## Sensitivity ceiling of the three-transistor pixel

A three-transistor pixel consists of a photodiode with a reset transistor, a source follower and a select transistor. The cathode of the diode, the gate of the follower and the wire between them form one node. Its voltage $V$ is measured from the grounded anode, so that $V>0$ is reverse bias. The reset transistor sets $V=V_r$ and is then switched off. The signal is the voltage drop $S=V_r-V$, which is positive.

The following premises hold throughout.

- The photocurrent is $JA$, where $A$ is the junction area and $J>0$ is a uniform current density, independent of bias and of the shape of the diode. No carriers are collected from outside the outline. Dark current and leakage are set to zero.
- The junction has the differential capacitance $C_aA+C_pP$, with $P$ the perimeter, $C_a$ a capacitance per area and $C_p$ a capacitance per length. Corners add no term of their own.
- The gate and the wiring add a capacitance $C_g$, which does not depend on the size of the diode.
- $C_a$, $C_p$ and $C_g$ are positive. Until Problem 7 they are taken at the reset bias, and the slope $s=dS/dt$ is the slope at the start of the exposure.

### Problem 1: Charge balance at the node

The select transistor is on and the follower is biased. Its source voltage changes by $g\,dV$ when the node changes by $dV$, with a constant gain $0<g<1$. The gate–source capacitance is $C_{gs}$. All other gate and wiring capacitances, including those of the reset transistor that is off, lead to fixed potentials and sum to $C_f$. Find $C_g$, the slope $s$ at the node and the slope at the output.

**Solution.** A capacitor stores charge according to the voltage between its plates. When the node changes by $dV$, the voltage across the junction and across $C_f$ changes by $dV$. The voltage across $C_{gs}$ changes by $dV-g\,dV$, because its other plate moves too. The charge on the node therefore changes by

$$dQ=\left[C_aA+C_pP+C_f+(1-g)C_{gs}\right]dV .$$

The last two terms are the gate and wiring contribution,

$$C_g=C_f+(1-g)C_{gs}.$$

The photocurrent flows through the diode from cathode to anode and removes positive charge from the node, so $dQ/dt=-JA$. With $dS=-dV$ this becomes

$$s=\frac{dS}{dt}=\frac{JA}{C},\qquad C=C_aA+C_pP+C_g .$$

The output voltage changes by $g$ times the change at the node. The magnitude of the output slope is therefore $gs$.

### Problem 2: The ceiling, and growth at fixed shape

Show that $s<J/C_a$ for every outline. Then enlarge a diode without changing its shape, and show that $s$ rises with $A$ and tends to $J/C_a$.

**Solution.** Division of numerator and denominator by $A$ gives

$$s=\frac{J}{C_a+\dfrac{C_pP+C_g}{A}} .$$

The fraction in the denominator is positive, so $s<J/C_a$. No property of the outline was used in this step.

Growth is a different matter, since it depends on how $P$ changes with $A$. At fixed shape all lengths scale together, and $P=\kappa\sqrt A$ with a constant $\kappa$; a square has $\kappa=4$. The quotient rule gives

$$\frac{ds}{dA}=J\,\frac{C-A\,dC/dA}{C^2},\qquad \frac{dC}{dA}=C_a+\frac{\kappa C_p}{2\sqrt A}.$$

In the numerator the area terms cancel, and half of the perimeter term remains:

$$\frac{ds}{dA}=\frac{J}{C^2}\left(\frac{\kappa C_p\sqrt A}{2}+C_g\right)>0 .$$

The slope thus rises with area. In the first formula of this solution the added term is $\kappa C_p/\sqrt A+C_g/A$, which vanishes as $A\to\infty$. Hence

$$\lim_{A\to\infty}s=\frac{J}{C_a}.$$

The ceiling is the least upper bound of the slope at fixed shape, and no finite diode reaches it. At the output of the follower the corresponding bound is $gJ/C_a$.

### Problem 3: Slope against conversion gain

The conversion gain $G$ is the magnitude of the output voltage change per collected electron. Express the output slope through $G$. Show that $G$ falls while $s$ rises when the diode grows at fixed shape, and find a bound on $GA$.

**Solution.** One electron of charge magnitude $q$ changes the node by $q/C$ and the output by

$$G=\frac{gq}{C}.$$

The diode collects electrons at the rate $JA/q$. The product of rate and gain is

$$\frac{JA}{q}\,G=\frac{gJA}{C}=gs,$$

in agreement with Problem 1. At fixed shape $dC/dA>0$, so $G$ falls as $A$ grows. The electron rate grows in proportion to $A$, and by Problem 2 the product still rises.

Since $C>C_aA$,

$$GA<\frac{gq}{C_a}.$$

This is the ceiling in another form. Once the area term dominates $C$, a larger diode collects more electrons, but each of them produces a smaller voltage in nearly inverse proportion. The two changes then compensate each other in the slope.

### Problem 4: The size that reaches a given fraction of the ceiling

A square diode of side $a$ shall reach the fraction $f$ of the ceiling, with $0<f<1$. Find $a$ in terms of the length $\lambda=C_p/C_a$ and the area $\mu^2=C_g/C_a$. Which of the two governs the approach to $f=1$?

**Solution.** With $A=a^2$ and $P=4a$, division of $s$ by $J/C_a$ gives

$$f=\frac{a^2}{a^2+4\lambda a+\mu^2}.$$

Multiplication by the denominator leads to the quadratic equation

$$(1-f)a^2-4f\lambda a-f\mu^2=0 .$$

The product of its roots is $-f\mu^2/(1-f)<0$, so one root is positive and the other is negative. The positive root is

$$a=\frac{2f\lambda+\sqrt{4f^2\lambda^2+f(1-f)\mu^2}}{1-f}.$$

As $f\to1$ the term with $\mu^2$ under the root vanishes and the numerator tends to $4\lambda$. Therefore

$$(1-f)\,a\to4\lambda .$$

The perimeter governs the final approach. Near the ceiling, halving the remaining shortfall $1-f$ takes a side about twice as long, whatever the value of $C_g$.

### Problem 5: Added area that lowers the slope

A diode has area $A$ and perimeter $P$. A straight finger of width $b$ and length $x$ is attached to one of its straight edges, with no other contact. For which widths does the finger raise the slope?

**Solution.** The finger covers a length $b$ of the old edge. It brings two sides of length $x$ and an end of length $b$. The new perimeter is $P-b+2x+b=P+2x$, and the new area is $A+bx$. Thus

$$s(x)=\frac{J(A+bx)}{C_a(A+bx)+C_p(P+2x)+C_g}.$$

Let $D(x)$ be the denominator. The quotient rule gives a numerator $b\,D(x)-(A+bx)(C_ab+2C_p)$, multiplied by $J$. The terms in $x$ cancel, as do the terms with $C_a$:

$$\frac{ds}{dx}=\frac{J}{D(x)^2}\left[b\,(C_pP+C_g)-2C_pA\right].$$

The sign does not depend on $x$. The finger raises the slope, whatever its length, if and only if

$$b>b^*=\frac{2C_pA}{C_pP+C_g}.$$

A narrower finger adds area and lowers the slope, because the charge it collects per unit time is too small for the capacitance of its two long sides. The rise of $s$ with area is therefore a property of the way in which the diode grows. The bound $J/C_a$ holds for either kind of finger.

### Problem 6: Growth at fixed width

In a linear array the pitch fixes the width $w$ of the diode, while its length $\ell$ is free. Show that $s$ rises with $\ell$, and find its limit.

**Solution.** The rectangle has $A=w\ell$ and $P=2(w+\ell)$, so

$$s=\frac{Jw\ell}{C_aw\ell+2C_p(w+\ell)+C_g}.$$

In the quotient rule all terms of $C$ that are proportional to $\ell$ cancel. What remains is

$$\frac{ds}{d\ell}=\frac{Jw\,(2C_pw+C_g)}{C^2}>0 .$$

Division of numerator and denominator by $w\ell$ gives

$$s=\frac{J}{C_a+\dfrac{2C_p}{w}+\dfrac{2C_p}{\ell}+\dfrac{C_g}{w\ell}}\;\xrightarrow{\;\ell\to\infty\;}\;s_w=\frac{J}{C_a+2C_p/w}.$$

This limit lies below $J/C_a$. Additional length dilutes the gate, the wiring and the two ends of the diode. It does not dilute the two long sides, whose capacitance grows with $\ell$ at the same rate as the area. In the notation of Problem 4 the fixed-width ceiling is the fraction

$$\frac{s_w}{J/C_a}=\frac{1}{1+2\lambda/w}$$

of the general one. A target fraction $f$ at or above this value cannot be reached by any length.

### Problem 7: The ceiling over a whole exposure

The junction capacitance changes as the node discharges. Take an abrupt junction with uniform doping in the depletion approximation, with built-in potential $\phi$, and let the perimeter term follow the same law:

$$C_a(V)=C_a\sqrt{\frac{U}{\phi+V}},\qquad C_p(V)=C_p\sqrt{\frac{U}{\phi+V}},\qquad U=\phi+V_r .$$

Here $C_a$ and $C_p$ without argument are the values at reset, and $C_g$ is constant. The exposure time $t$ is short enough that $V\ge0$ throughout.

(a) Find the signal $S_\infty(t)$ of an ideal diode that has area capacitance alone. (b) Show that every diode of the model has $S<S_\infty<Jt/C_a$. (c) Find $S$ for a diode of finite size.

**Solution.** (a) The charge removed per unit area is $Jt$. It equals the integral of the capacitance over the voltage that has been swept:

$$Jt=\int_{V_r-S_\infty}^{V_r}C_a(V)\,dV=2C_aU\left(1-\sqrt{1-\frac{S_\infty}{U}}\right).$$

Put $\theta=Jt/(2C_aU)$. Then $1-S_\infty/U=(1-\theta)^2$, hence $S_\infty=U(2\theta-\theta^2)$, or

$$S_\infty=\frac{Jt}{C_a}\left(1-\frac{Jt}{4C_aU}\right).$$

(b) The bracket is smaller than 1, which gives $S_\infty<Jt/C_a$. For a diode of finite size the charge balance is

$$JAt=\int_{V_r-S}^{V_r}\left[C_a(V)A+C_p(V)P+C_g\right]dV>A\int_{V_r-S}^{V_r}C_a(V)\,dV .$$

The last integral is therefore smaller than $Jt$, which is the value it takes for $S=S_\infty$. Its integrand is positive, so $S<S_\infty$. The ceiling $J/C_a$, evaluated at reset, thus bounds the mean slope $S/t$ of the whole exposure.

(c) Let $C=C_aA+C_pP+C_g$ be the total capacitance at reset, and set $z=1-\sqrt{1-S/U}$. Then $S=Uz(2-z)$, and the charge balance reads

$$JAt=2U(C-C_g)z+C_gUz(2-z)=2UCz-UC_gz^2 .$$

The two roots of this quadratic have the sum $2C/C_g>2$, so one of them exceeds 1. Since $S<U$ requires $z<1$, the smaller root applies:

$$z=\frac{C-\sqrt{C^2-C_gJAt/U}}{C_g},\qquad S=Uz(2-z).$$

### Problem 8: A linear spectrometer array with 50 µm pixels

A model array on silicon has a pixel pitch of 50 µm. Neighbouring diodes are separated by an assumed gap of 4 µm, and the transistors lie beyond one end of each diode, so that they take none of its width. The further parameters are assumed as well:

| Quantity | Assumed value |
|---|---|
| photocurrent density $J$ | 100 nA/cm² |
| area capacitance $C_a$ at reset | 0.1 fF/µm² |
| perimeter capacitance $C_p$ at reset | 0.3 fF/µm |
| fixed gate and wiring capacitance $C_f$ | 16 fF |
| gate–source capacitance $C_{gs}$ | 10 fF |
| follower gain $g$ | 0.85 |
| reset voltage $V_r$ | 2 V |
| built-in potential $\phi$ | 0.7 V |

(a) Find the slope of a square diode and compare it with the ceiling. (b) Can the array reach the fraction 0.9 of the ceiling, by a larger square or by longer diodes? (c) Compare diode lengths of 200 µm and 1000 µm with the square, at unchanged $C_g$. (d) Find the signal of the square diode after an exposure of 50 ms.

**Solution.** (a) The diode width is $w=$ 46 µm. Problem 1 gives $C_g=$ 17.5 fF. The area contributes 212 fF and the perimeter 55.2 fF, so the total is $C=$ 284 fF. The slope and the ceiling are

- $s=JA/C=$ 7.44 V/s,
- $J/C_a=$ 10 V/s.

The square diode reaches the fraction 0.744 of the ceiling. The perimeter contributes more capacitance than the gate and wiring together. Even with $C_g=0$ the slope would be 7.93 V/s, still below the ceiling.

(b) The characteristic length is $\lambda=$ 3 µm and the characteristic area is $\mu^2=$ 175 µm². By Problem 4, a square that reaches the fraction 0.9 needs a side of 121 µm, which exceeds the pitch. Longer diodes of the present width are limited by Problem 6 to

$s_w=$ 8.85 V/s,

which is the fraction 0.885 of the general ceiling. This lies below the target, so no length achieves it at this pitch and gap. Narrow fingers do not help either: by Problem 5, a finger attached to the square raises the slope if it is wider than $b^*=$ 17.5 µm, and lowers it if it is narrower.

(c) The formulas of Problems 3 and 6 give the following values.

| Diode length (µm) | $C$ (fF) | $s$ (V/s) | $s/s_w$ | $G$ (nV per electron) |
|---|---|---|---|---|
| 46 | 284 | 7.44 | 0.841 | 479 |
| 200 | 1090 | 8.48 | 0.958 | 126 |
| 1000 | 5250 | 8.77 | 0.991 | 26.0 |

From the first row to the last, the area grows by a factor of 21.7, the slope by a factor of 1.18. The conversion gain falls by a factor of 18.4. The quotient of the area factor and this last factor is the factor of the slope, as Problem 3 requires.

The diode length $\ell$ is varied in the figure, once at the fixed width $w=$ 46 µm and once as the side of a square, with $J$, $C_a$, $C_p$ and $C_g=$ 17.5 fF held at the values of the model array. The two slopes agree at $\ell=w$. For longer diodes the fixed-width curve levels off below $s_w$, while the square, which soon outgrows the pitch, passes that limit and approaches $J/C_a$.

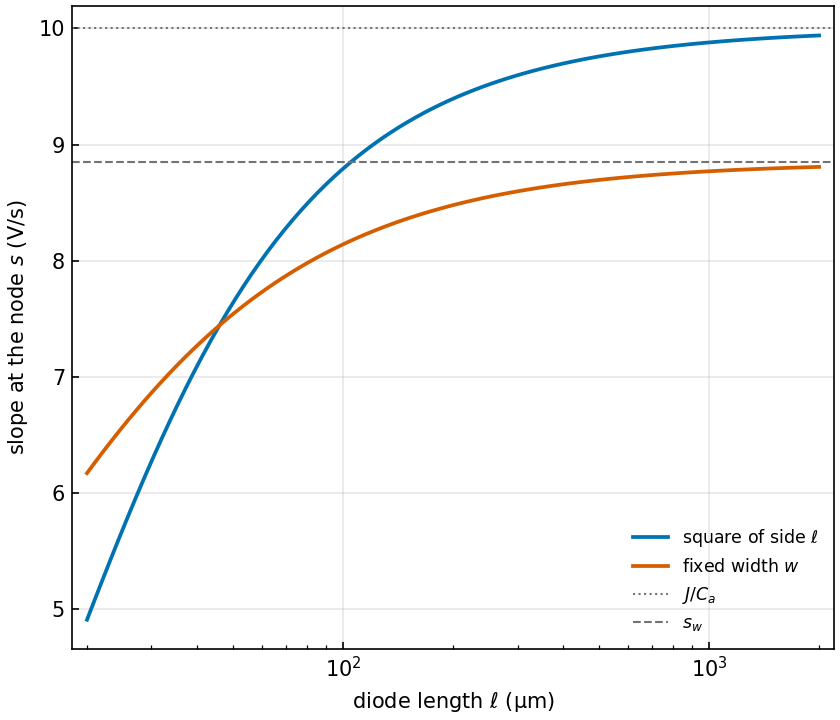

(d) With $U=$ 2.70 V, Problem 7 gives for the square diode $S=$ 0.360 V at the node and $gS=$ 0.306 V at the output. The ideal diode with area capacitance alone would give $S_\infty=$ 0.477 V, and the reset ceiling multiplied by the exposure time is 0.500 V. The three node voltages stand in the order $S<S_\infty<Jt/C_a$, and $S_\infty$ is smaller than $V_r$, so the condition $V\ge0$ is met in both cases.

For this model array, the pitch sets the sensitivity limit through the long sides of the diode. Lengthening the diode brings the slope towards $s_w$. Raising $s_w$ itself requires a larger width $w$, a smaller $C_p$ or a smaller $C_a$ at the given photocurrent density.